# Silicide loss in a selective metal strip: limits and scaling

A metal film of thickness $h(1\pm d)$ is stripped from a silicide with a local rate factor $1\pm e$ and a constant metal-to-silicide selectivity $S$. Etching until the slowest thick spot is clear removes a silicide thickness of at most

$$L=\frac{h}{S}\,G,\qquad G=\frac{(1+d)(1+e)}{1-e}-(1-d). \tag{1}$$

This amount is lost at the fastest thin spot.

**1. Beside the symbols: the premises.** Each point of the wafer has a metal thickness $a$ between $h(1-d)$ and $h(1+d)$ and a time-independent rate factor $f$ between $1-e$ and $1+e$. Thus $d$ and $e$ are relative half-ranges, with $0\le d\le1$ and $0\le e<1$.

The bath reaches all points at $t=0$ and etches normal to the surface, with no coupling between neighbouring points. The metal recedes at the speed $vf$, where $v$ is the midrange rate. The silicide is untouched while covered and recedes at $vf/S$ once exposed, so constant selectivity means that the same $f$ multiplies both rates. The interface is sharp, and the silicide has a uniform thickness $H$ greater than the loss.

**2. Beside "at most": where the bound comes from.** A point clears at the time $a/(vf)$. After a total etch time $T$ its silicide loss is the silicide rate times the exposure time:

$$\ell=\frac{vf}{S}\max\left(0,\;T-\frac{a}{vf}\right)=\frac{\max(0,\;vfT-a)}{S}. \tag{2}$$

The earliest and latest clearing times allowed by the ranges are

$$t_1=\frac{h(1-d)}{v(1+e)},\qquad t_c=\frac{h(1+d)}{v(1-e)}.$$

Choosing $T=t_c$ guarantees that all metal is gone. Since $\ell$ does not decrease with $f$ and does not increase with $a$, it is largest at $f=1+e$ and $a=h(1-d)$. Inserting these values in (2) gives (1). The identity $(1+d)(1+e)-(1-d)(1-e)=2(d+e)$ then shortens the result to

$$G=\frac{2(d+e)}{1-e},\qquad L=\frac{2h}{S}\,\frac{d+e}{1-e}. \tag{3}$$

A uniform film etched at a uniform rate and stopped at $t_c$ costs no silicide, whatever the selectivity.

**3. Beside the setting: Ti over TiSi₂ in ammonia–peroxide.** Take a model of this strip with the following assumed parameters: unreacted Ti with $h$ = 20 nm and $d$ = 0.15, a bath with $v$ = 0.2 nm/s, $e$ = 0.1 and $S$ = 25, and a TiSi₂ layer with $H$ = 40 nm. All numbers below belong to this model and are not measured properties of the materials.

The fastest thin spot opens at 77.3 s and the slowest thick spot at 128 s. In the interval the exposed silicide recedes at 0.00880 nm/s. This gives $G$ = 0.556 and $L$ = 0.444 nm.

**4. Beside the missing rate: dimensional analysis.** The six quantities $L,h,v,S,d,e$ contain two dimensions, length and time. By Buckingham's theorem they form four independent groups, which may be taken as $L/h$, $S$, $d$ and $e$. The rate cannot enter, because no other quantity in the list can cancel its time dimension. Equation (2) adds that the loss is proportional to $1/S$, so the four groups collapse into the single relation $LS/h=G(d,e)$. Slowing both etches by the same factor lengthens the strip and leaves the loss unchanged.

The same holds if $v$ varies in time at constant $S$. In (2), $vT$ is replaced by $X=\int_0^T v\,dt$. Clearing requires $X=h(1+d)/(1-e)$, and (1) follows again.

For a bath that decays as $v\exp(-t/\tau)$, one has $X=v\tau[1-\exp(-T/\tau)]$. With $t_c$ evaluated at the initial rate, the clearing time becomes

$$t_c'=-\tau\ln\left(1-\frac{t_c}{\tau}\right)=t_c\left(1+\frac{t_c}{2\tau}+\dots\right).$$

The series describes $\tau\gg t_c$. The time diverges logarithmically as $\tau$ falls to $t_c$, and for shorter $\tau$ the slowest thick spot does not clear. An assumed $\tau$ = 600 s stretches the strip to 144 s at the same loss of 0.444 nm.

**5. Beside $d$: a straight line with a floor.** At fixed $e$, equation (3) is linear in $d$. For positive $d$ and $e$ it can be factored in two ways:

$$G=\frac{2e}{1-e}\left(1+\frac de\right)=\frac{2d}{1-e}\left(1+\frac ed\right).$$

For $d\ll e$ the loss rests on a floor set by the bath, with the relative correction $d/e$. For $d\gg e$ it is proportional to $d$, with the relative correction $e/d$. The crossover is $d=e$. At the upper end, $d=1$, the thin spot is bare from the start and $G=2(1+e)/(1-e)$.

The model lies on the thickness side of the crossover. A perfectly uniform Ti film would lower its loss to 0.178 nm.

The two spreads have different marginal costs:

$$\frac{\partial G}{\partial d}=\frac{2}{1-e},\qquad \frac{\partial G}{\partial e}=\frac{2(1+d)}{(1-e)^2}.$$

Their ratio, second to first, is $(1+d)/(1-e)\ge1$, and it equals 1.28 in the model. A small reduction of $e$ therefore saves more silicide than an equal reduction of $d$, even though $d$ is the larger spread here.

**6. Beside $e$: from a sum rule to a pole.** Expanding the denominator of (3) gives

$$G=2(d+e)(1+e+e^2+\dots).$$

For small $e$ the spreads simply add, $G\approx2(d+e)$. This sum rule falls short of $G$ by $eG$, so its relative error is $e$ for any $d$.

For $e$ near 1, write (3) as

$$G=\frac{2(1+d)}{1-e}-2.$$

The pole arises because the slow spot nearly stops etching while the fast spot continues. The pole term alone exceeds $G$ by the constant 2.

The exact $G$ follows the sum rule at small $e$, rises above it, and approaches the pole term from below as $e$ nears 1. The three are plotted against $e$ at fixed $d$ = 0.15, with a logarithmic vertical axis. The vertical line marks the crossover $e_\times$ between the two approximations, which is derived next.

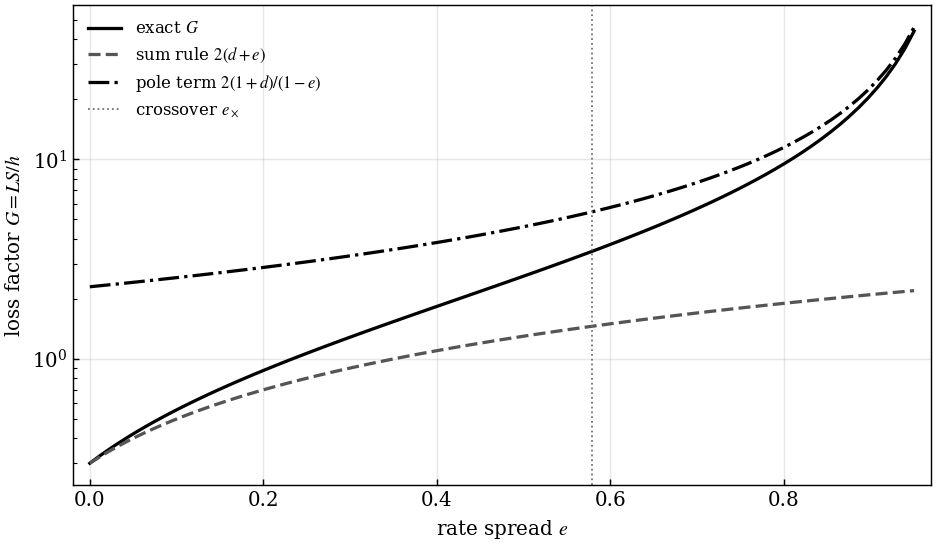

Define the crossover as the point where the two approximations err by equal amounts, $eG=2$. This is the quadratic $e^2+(1+d)e-1=0$, with the positive root

$$e_\times=\frac{\sqrt{(1+d)^2+4}-(1+d)}{2}.$$

For the model, $e_\times$ = 0.579. The table varies $e$ with the other parameters held fixed.

| $e$ | $G$ | Sum rule | Pole term | $L$ (nm) |
|---|---|---|---|---|
| 0.02 | 0.347 | 0.340 | 2.35 | 0.278 |
| 0.1 | 0.556 | 0.500 | 2.56 | 0.444 |
| 0.3 | 1.29 | 0.900 | 3.29 | 1.03 |
| 0.6 | 3.75 | 1.50 | 5.75 | 3 |
| 0.9 | 21 | 2.10 | 23 | 16.8 |

**7. Beside "until": the price of overetch.** Let the etch run to $T=(1+w)t_c$, so that the overetch fraction $w\ge0$ is counted from the latest clearing time. For $d+e>0$, equation (2) gives

$$L_w=\frac hS\left[\frac{(1+w)(1+d)(1+e)}{1-e}-(1-d)\right]=L\left(1+\frac{w}{w_\times}\right), \tag{4}$$

$$w_\times=\frac{2(d+e)}{(1+d)(1+e)}=1-\frac{t_1}{t_c}.$$

The crossover $w_\times$ is the fraction of $t_c$ for which the fastest thin spot is already exposed, and it cannot exceed 1. For $w\ll w_\times$ the spreads set the loss, with the relative correction $w/w_\times$. For $w\gg w_\times$ the added time sets it, with the relative correction $w_\times/w$.

For small spreads, $w_\times=2(d+e)[1-(d+e)+\dots]$, so a more uniform process has its loss doubled by a smaller overetch. The model has $w_\times$ = 0.395. An assumed $w$ = 0.5 lies above this crossover and raises the loss to $L_w$ = 1.01 nm.

**8. Beside $S$: breakthrough and budget.** The product $SL_w$ does not depend on $S$. The worst spot therefore loses its whole silicide at the selectivity $S_H=SL_w/H$. For $S>S_H$ and a uniform resistivity, the local sheet resistance $R_s$ is inversely proportional to the remaining thickness. Its relative rise at that spot is

$$\frac{\Delta R_s}{R_s}=\frac{L_w}{H-L_w}=\frac{S_H}{S-S_H}=\frac{S_H}{S}\left(1+\frac{S_H}{S}+\dots\right).$$

The rise falls as $1/S$ at large selectivity and diverges as $S$ approaches $S_H$. Between these regimes the resistance doubles at $S=2S_H$. With its overetch the model has $S_H$ = 0.629 and a rise of 2.58 percent.

An allowed loss $b<H$ requires $S\ge S_HH/b$. Solving $L_w\le b$ for the rate spread instead gives

$$e\le e_{\max}=\frac{Q-1}{Q+1},\qquad Q=\frac{Sb/h+1-d}{(1+w)(1+d)}.$$

For $Q<1$ even a uniform bath exceeds the budget. Just above $Q=1$ the tolerance opens as $(Q-1)/2$. For large $Q$ it saturates as $1-2/Q+2/Q^2-\dots$, because the pole in $G$ absorbs further gains in selectivity. An assumed budget $b$ = 2 nm requires $S\ge$ 12.6 at the model's rate spread, or $e\le$ 0.320 at the model's selectivity.

**9. Beside $h$: which thickness counts.** At fixed $d$ the loss is proportional to $h$. If the absolute half-range $\Delta=hd$ is fixed instead, (3) becomes

$$L=\frac{2(\Delta+eh)}{S(1-e)},\qquad h\ge\Delta.$$

Thick films lose silicide in proportion to $h$, with the relative correction $\Delta/(eh)$. The crossover is $h=\Delta/e$, or 30 nm in the model. Thinning the Ti to $h=\Delta$ still leaves a loss of 0.293 nm without overetch.

Suppose that the same bath must also clear metal from a neighbouring oxide, where the thickness reaches $h_f\ge h(1+d)$ and the same rate law holds. This metal now sets the clearing time, $h_f/[v(1-e)]$. With the overetch counted from that time, (2) gives

$$L_f=\frac1S\left[(1+w)\,h_f\,\frac{1+e}{1-e}-h(1-d)\right]. \tag{5}$$

Even for $d=e=w=0$ the loss is $(h_f-h)/S$. At fixed $h_f$ and $d<1$, thinner metal over the silicide increases the loss, because it uncovers the silicide sooner. An assumed $h_f$ = 40 nm gives $L_f$ = 2.25 nm with the model's overetch. This exceeds the budget that (4) met, and the required selectivity rises to 28.2.

**10. Beside "worst case": when the bound is reached.** Equation (1) is attained if a fast thin spot exists and the etch runs to $t_c$. To see the effect of correlation, let one coordinate $u\in[-1,1]$ control both variations, with $a=h(1+du)$, and stop when the last metal actually clears.

If $f=1-eu$, the thick end is slow and the thin end is fast, so the bound is attained.

If $f=1+eu$, the thick end is fast. The clearing time $a/(vf)$ is monotonic in $u$, and the last point to clear is $u=1$ for $d>e$ and $u=-1$ for $d<e$. The loss (2) is linear in $u$ and peaks at the opposite end:

$$L_{\rm corr}=\frac{2h}{S}\,\frac{d-e}{1+e}\quad(d\ge e),\qquad L_{\rm corr}=\frac{2h}{S}\,\frac{e-d}{1-e}\quad(d\le e).$$

At $d=e$ all points clear together and the loss vanishes. The model gives $L_{\rm corr}$ = 0.0727 nm, which is 16.4 percent of the bound for the same two ranges.

**11. Beside "constant": when transport slows the metal alone.** Replace the shared rate factor by the following premises. The metal rate is proportional to the oxidant concentration $c_s$ at its surface. The oxidant is consumed there with a first-order rate constant $k$ and supplied from the bath concentration $c_b$ with a mass-transfer coefficient $mk_m$. The local factor $m$ lies between $1-\mu$ and $1+\mu$, with $0<\mu<1$.

The steady balance $mk_m(c_b-c_s)=kc_s$ gives the metal rate $v_0/(1+\mathrm{Da}/m)$. Here $\mathrm{Da}=k/k_m$ is the Damköhler number and $v_0$ is the rate at $c_s=c_b$. Let the exposed silicide recede at a uniform rate $v_0/S_0$, independent of transport. Without overetch, the worst loss is this rate times the interval between the earliest and latest clearing times:

$$L_D=\frac{h}{S_0}\left[(1+d)\left(1+\frac{\mathrm{Da}}{1-\mu}\right)-(1-d)\left(1+\frac{\mathrm{Da}}{1+\mu}\right)\right]=\frac{2h}{S_0}\left[d+\mathrm{Da}\,\frac{d+\mu}{1-\mu^2}\right].$$

As $\mathrm{Da}\to0$ this reduces to (3) with $e=0$ and $S=S_0$, and the second term is the leading correction. At large $\mathrm{Da}$ the loss grows in proportion to $\mathrm{Da}$, because the clearing interval lengthens while the silicide rate stays fixed. For $d>0$ the two terms are equal at

$$\mathrm{Da}_\times=\frac{d(1-\mu^2)}{d+\mu}<1.$$

An assumed $\mu$ = 0.2 gives $\mathrm{Da}_\times$ = 0.411 for the model Ti film. The loss has thus doubled before the transport resistance $1/k_m$ equals the reaction resistance $1/k$.